# Basis-set error of GW quasiparticle energies and the half static remainder

## Statement

Hartree atomic units are used. The Coulomb interaction is $v(K)=4\pi/K^2$, and $W^c=W-v$ is the correlation part of the screened interaction. The crystal has cells of volume $\Omega$ and is periodic in a volume $V$, large enough for sums over wave vectors to become integrals. Orbitals are normalised to one in $V$.

The premises are:

1. The self-energy is the one-shot $G_0W_0$ self-energy of a spin-unpolarised insulator with time-reversal symmetry, screened in the random-phase approximation (RPA). The reference orbitals $\phi_m$, of energies $\varepsilon_m$, form a complete set. The density of both spins, $\rho=2\sum_j|\phi_j|^2$ with $j$ running over occupied orbitals, is bounded.
2. The occupied orbitals and the level of interest, $\psi_n$, contain no wave numbers above some $p_0$.
3. Above a wave number $G_1>p_0$ the orbitals are plane waves $V^{-1/2}e^{i\mathbf K\cdot\mathbf r}$ of energy $K^2/2$.
4. Electron–hole pairs whose electron is one of these plane waves enter $W^c$ at lowest order, through $v\chi_0v$, where $\chi_0$ is the independent-particle response. The RPA resummation is confined to the other pairs.

The band sum of the self-energy is truncated by omitting the plane waves with $K>G_c$, where $G_c>G_1+2p_0$. This leaves $N$ bands per cell, spin not counted. Let $\Delta\Sigma_n$ be the converged minus the truncated value of $\langle\psi_n|\Sigma_c(E)|\psi_n\rangle$ at a fixed energy $E$, and define the density sampled by the level,

$$\rho_n=\int|\psi_n(\mathbf r)|^2\rho(\mathbf r)\,d^3r .$$

Three results hold as $G_c\to\infty$.

**Contribution of one plane wave.** To leading order, an omitted plane wave contributes $\tfrac14W^c_n(K)/V$ to the self-energy and $\tfrac12W^c_n(K)/V$ to the static Coulomb hole. Here $W^c_n(K)$ is the static screened interaction seen by the level, with the asymptotic form

$$W^c_n(K)\simeq-\frac{64\pi^2\rho_n}{K^6}. \tag{1}$$

**Basis-set error.** The omitted states add up to

$$\Delta\Sigma_n=-\frac{8\rho_n}{3G_c^3}+O(G_c^{-4})=-\frac{4\Omega\rho_n}{9\pi^2N}+O(N^{-4/3}). \tag{2}$$

**Half remainder.** Let $R_n$ be the static Coulomb hole of the complete set minus that of the $N$ retained bands, both formed with the untruncated $W^c$. Then

$$\Delta\Sigma_n=\tfrac12R_n+O(N^{-4/3}). \tag{3}$$

## Proof

### Step 1. The self-energy as a sum over bands

The time-ordered $W^c$ has the spectral form

$$W^c(\mathbf r,\mathbf r';\omega)=\sum_sU_s(\mathbf r)U_s^*(\mathbf r')\left[\frac1{\omega-\omega_s+i0}-\frac1{\omega+\omega_s-i0}\right],$$

where $\omega_s>0$ is a neutral excitation energy and $U_s$ is the Coulomb potential of its transition density. Time-reversal symmetry allows both poles to be written with the same residue.

In $\Sigma_c(E)=\frac{i}{2\pi}\int G_0(E+\omega)W^c(\omega)\,d\omega$, an empty orbital $m$ supplies the factor $1/(E+\omega-\varepsilon_m+i0)$, whose pole lies below the real axis. Closing the contour above encloses the single pole $\omega=-\omega_s+i0$, at which the bracket has residue $-1$. The orbital therefore contributes

$$\Sigma_{nm}=-\sum_s\frac{|M^s_{mn}|^2}{\omega_s+\varepsilon_m-E},\qquad M^s_{mn}=\int\phi_m^*U_s^*\psi_n\,d^3r . \tag{4}$$

All omitted orbitals are empty, so $\Delta\Sigma_n$ is the sum of (4) over them. The exchange self-energy is built from occupied orbitals and is unchanged by the truncation.

### Step 2. The static Coulomb hole

The static Coulomb-hole operator is defined as $\frac12\delta(\mathbf r-\mathbf r')W^c(\mathbf r,\mathbf r';0)$. Its expectation value contains no sum over intermediate bands:

$$S_n=\frac12\int|\psi_n(\mathbf r)|^2\,W^c(\mathbf r,\mathbf r;0)\,d^3r .$$

Inserting the completeness relation $\delta(\mathbf r-\mathbf r')=\sum_m\phi_m(\mathbf r)\phi_m^*(\mathbf r')$ gives $S_n=\sum_mS_{nm}$. At $\omega=0$ the bracket of Step 1 equals $-2/\omega_s$, so

$$S_{nm}=\frac12\iint\psi_n^*(\mathbf r)\phi_m(\mathbf r)\,W^c(\mathbf r,\mathbf r';0)\,\phi_m^*(\mathbf r')\psi_n(\mathbf r')\,d^3r\,d^3r'=-\sum_s\frac{|M^s_{mn}|^2}{\omega_s}. \tag{5}$$

The remainder $R_n=S_n-\sum_{m\ \mathrm{kept}}S_{nm}$ is the sum of (5) over the omitted orbitals. For a plane wave $m=\mathbf K$, define $W^c_n(K)$ by $S_{n\mathbf K}=\tfrac12W^c_n(K)/V$. In a uniform system with constant $\psi_n$ this is the Fourier transform $W^c(K,0)$.

Equations (4) and (5) have the same numerators. Term by term, the ratio of dynamic to static contribution is

$$\frac{\omega_s}{\omega_s+\varepsilon_m-E}. \tag{6}$$

### Step 3. Matrix elements at high momentum

Expand

$$\psi_n=V^{-1/2}\sum_{\mathbf p}a_{\mathbf p}e^{i\mathbf p\cdot\mathbf r},\qquad \phi_j=V^{-1/2}\sum_{\mathbf p}b^j_{\mathbf p}e^{i\mathbf p\cdot\mathbf r},$$

and take $m=\mathbf K$ with $K>G_c$. By premise 2, the product $\phi_{\mathbf K}^*\psi_n$ has wave numbers of at least $K-p_0>G_1+p_0$. The orbitals that are not among the plane waves of premise 3 are orthogonal to them and so have no wave numbers above $G_1$. Pairs formed with these orbitals have none above $G_1+p_0$ and drop out of $M$.

The remaining excitations are the independent pairs of premise 4. Each consists of a hole $j$, a plane wave $\mathbf K'$ and one of two spins, and has the energy $\omega_s=K'^2/2-\varepsilon_j$. Its matrix element is

$$M=\iint\frac{\phi_{\mathbf K}^*(\mathbf r)\psi_n(\mathbf r)\,\phi_{\mathbf K'}^*(\mathbf r')\phi_j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'=\frac1V\sum_{\mathbf p}\frac{4\pi\,a_{\mathbf p}\,b^j_{\mathbf P-\mathbf p}}{|\mathbf K-\mathbf p|^2},$$

with $\mathbf P=\mathbf K+\mathbf K'$. It vanishes for $P>2p_0$. The two fast electrons thus have opposite momenta to within $2p_0$.

Let $\tilde\psi$ be the function with the coefficients $a_{\mathbf p}K^2/|\mathbf K-\mathbf p|^2$. The convolution theorem gives

$$M=\frac{4\pi}{VK^2}\int e^{-i\mathbf P\cdot\mathbf r}\,\tilde\psi\,\phi_j\,d^3r .$$

At fixed $\mathbf K$, the sum over $\mathbf K'$ is a sum over $\mathbf P$, to which Parseval's theorem applies in the form $\sum_{\mathbf P}|\int e^{-i\mathbf P\cdot\mathbf r}f\,d^3r|^2=V\int|f|^2d^3r$. The sum over holes and spins then produces the density:

$$\sum_s|M|^2=\frac{16\pi^2}{VK^4}\int|\tilde\psi|^2\rho\,d^3r=\frac{16\pi^2}{VK^4}\left[\rho_n+O(K^{-1})\right]. \tag{7}$$

The last equality holds because $K^2/|\mathbf K-\mathbf p|^2=1+O(p_0/K)$. The norm of $\tilde\psi-\psi_n$ is therefore $O(p_0/K)$, and $\rho$ is bounded.

### Step 4. One quarter against one half

Since $|K'-K|\le2p_0$, while $E$ and $\varepsilon_j$ stay fixed,

$$\omega_s=\frac{K^2}{2}\left[1+O(K^{-1})\right],\qquad \varepsilon_m-E=\frac{K^2}{2}\left[1+O(K^{-1})\right].$$

The excitation energy and the band energy agree to leading order, so the ratio (6) tends to $\frac12$. The terms within (4), and those within (5), share one sign, so these relative errors carry over to the sums. With (7),

$$S_{n\mathbf K}=-\frac{32\pi^2\rho_n}{VK^6}+O(K^{-7}),\qquad \Sigma_{n\mathbf K}=-\frac{16\pi^2\rho_n}{VK^6}+O(K^{-7}). \tag{8}$$

With the definition of $W^c_n(K)$, the first expression gives (1). The second is then $\tfrac14W^c_n(K)/V$ to leading order, which proves the first result.

For a uniform density, (1) reads $v^2\chi_0$ with $\chi_0=-4\rho/K^2$. Each further order of the RPA series, left out by premise 4, would there supply a factor $v\chi_0=-16\pi\rho/K^4$, which vanishes in the limit.

### Step 5. Summing the tail

Replace $\sum_{\mathbf K}$ by $V\int d^3K/(2\pi)^3$. The leading term of the self-energy is

$$-\frac{16\pi^2\rho_n}{2\pi^2}\int_{G_c}^\infty\frac{dK}{K^4}=-\frac{8\rho_n}{3G_c^3},$$

and the $O(K^{-7})$ terms integrate to $O(G_c^{-4})$. The same integral over the static term gives

$$R_n=-\frac{16\rho_n}{3G_c^3}+O(G_c^{-4}).$$

The retained orbitals span the same space as the plane waves with $K<G_c$. Their number per cell is therefore

$$N=\frac{\Omega}{(2\pi)^3}\,\frac{4\pi G_c^3}{3}=\frac{\Omega G_c^3}{6\pi^2}. \tag{9}$$

Eliminating $G_c$ proves (2), and comparison with $R_n$ proves (3). Adding $R_n/2$ to the truncated self-energy removes its $1/N$ error. Adding the whole of $R_n$ leaves a leading error of the original size and opposite sign.

## Consequences

**Quasiparticle energies.** The linearised quasiparticle equation is

$$E_n=\varepsilon_n+Z_n\,\mathrm{Re}\langle\psi_n|\Sigma(\varepsilon_n)-v_{xc}|\psi_n\rangle ,$$

where $v_{xc}$ is the reference exchange-correlation potential and $Z_n^{-1}=1-\partial_E\mathrm{Re}\langle\psi_n|\Sigma|\psi_n\rangle$. Differentiating (4) with respect to $E$ adds a factor $1/K^2$ to the tail, so $\partial_E\Delta\Sigma_n\simeq-8\rho_n/(5G_c^5)$. At order $G_c^{-3}$ the factor $Z_n$ is unchanged, and the level shifts by $Z_n\Delta\Sigma_n$. For $Z_n>0$ the truncated calculation places it too high. The leading error cancels in the separation of two levels when their products $Z_n\rho_n$ are equal.

**A cutoff in the screened interaction.** Suppose that $W^c$ is restricted to wave numbers below $G_W\ge G_c$, with $G_W/G_c$ fixed. The momentum transfer $\mathbf K-\mathbf p$ lies within $p_0$ of $\mathbf K$. The tail therefore ends at $K=G_W$, apart from a shell of thickness $2p_0$ that contributes $O(G_c^{-4})$, and

$$\tfrac12R_n\simeq-\frac{8\rho_n}{3}\left(\frac1{G_c^3}-\frac1{G_W^3}\right).$$

The part $-8\rho_n/(3G_W^3)$ has to be added separately. At $G_W=G_c$ the leading remainder vanishes, although the error (2) is still present in full.

## Illustration: 3d levels in a model of Cu₂O

Take a cubic cell with the lattice constant of Cu₂O, $a=$ 4.27014 Å (compiled value, Rimmer 2014), so that $\Omega=$ 525 bohr³. The contents of the cell are assumed: 4 filled, non-overlapping d shells of ten electrons each, and $N_b=$ 16 further electrons spread uniformly. This makes $N_e=$ 56 electrons per cell. Each d orbital has the normalised radial function $u(r)$ given by

$$u^2=\frac{2(2\alpha)^{7/2}}{\Gamma(7/2)}\,r^4e^{-2\alpha r^2},$$

with an assumed $\alpha=$ 1 bohr⁻². The results below belong to this model.

The radial momentum distribution of the orbital is proportional to $p^6e^{-p^2/2\alpha}$. A fraction 7.6 × 10⁻⁴ of the norm lies beyond an assumed $p_0=$ 5 bohr⁻¹. The model disregards this part in applying premise 2 and evaluates $\rho_n$ with the uncut function.

A filled shell has the spherical density $10u^2/(4\pi)$. Any normalised Bloch combination of the d orbitals therefore samples

$$\rho_d=\frac{10}{4\pi}\int_0^\infty u^4r^2\,dr+\frac{N_b}{\Omega}=\frac{21}{8}\left(\frac{\alpha}{\pi}\right)^{3/2}+\frac{N_b}{\Omega},$$

which is 0.502 bohr⁻³. An extended level with $|\psi|^2=1/V$ samples the mean density $\rho_e=N_e/\Omega$, which is 0.107 bohr⁻³.

By (2), the leading term is $\Delta\Sigma_n=-A_n/N$ with $A_n=4\Omega\rho_n/(9\pi^2)$. This gives $A_d=$ 323 eV and $A_e=$ 68.6 eV. The table lists the leading terms, with $G_c$ from (9). Each cutoff exceeds $3p_0$, as the premises require.

| $N$ | $G_c$ (bohr⁻¹) | $R_d$ (meV) | $\Delta\Sigma_d$ (meV) | $\Delta\Sigma_e$ (meV) |
|---|---|---|---|---|
| 32000 | 15.3 | −20.2 | −10.1 | −2.14 |
| 64000 | 19.3 | −10.1 | −5.05 | −1.07 |
| 128000 | 24.3 | −5.05 | −2.52 | −0.536 |

The error of the d level is 4.71 times that of the extended level. With an assumed $Z_n=1$ for both, an extended level above the d level is separated from it by too little in the truncated calculation, the deficit being $(A_d-A_e)/N$. Reducing this term to 5 meV by adding bands takes $N=$ 5.1 × 10⁴, or a cutoff energy $G_c^2/2$ of 4400 eV. Adding half the static remainder to each level cancels the same term at every $N$ in the table.

The magnitude of the leading basis-set error is plotted against $N$ for the d level, the extended level and their separation, together with the static remainder $|R_d|$, for $\alpha=$ 1 bohr⁻² and $Z_n=1$. All four fall as $1/N$ and are parallel on the logarithmic axes, with $|R_d|$ twice $|\Delta\Sigma_d|$ throughout. Because the two levels sample different densities, most of the d-level error survives in the separation, which reaches the target of 5 meV only at $N=$ 5.1 × 10⁴.

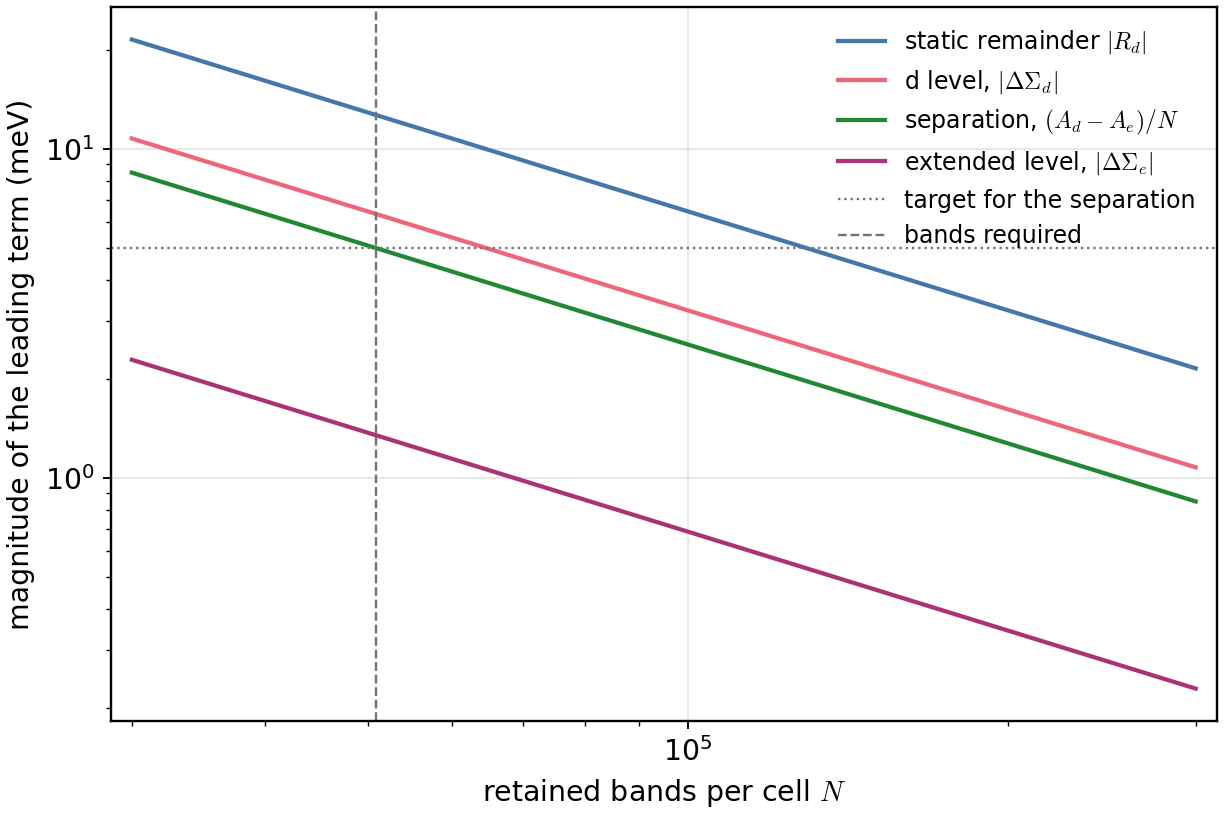

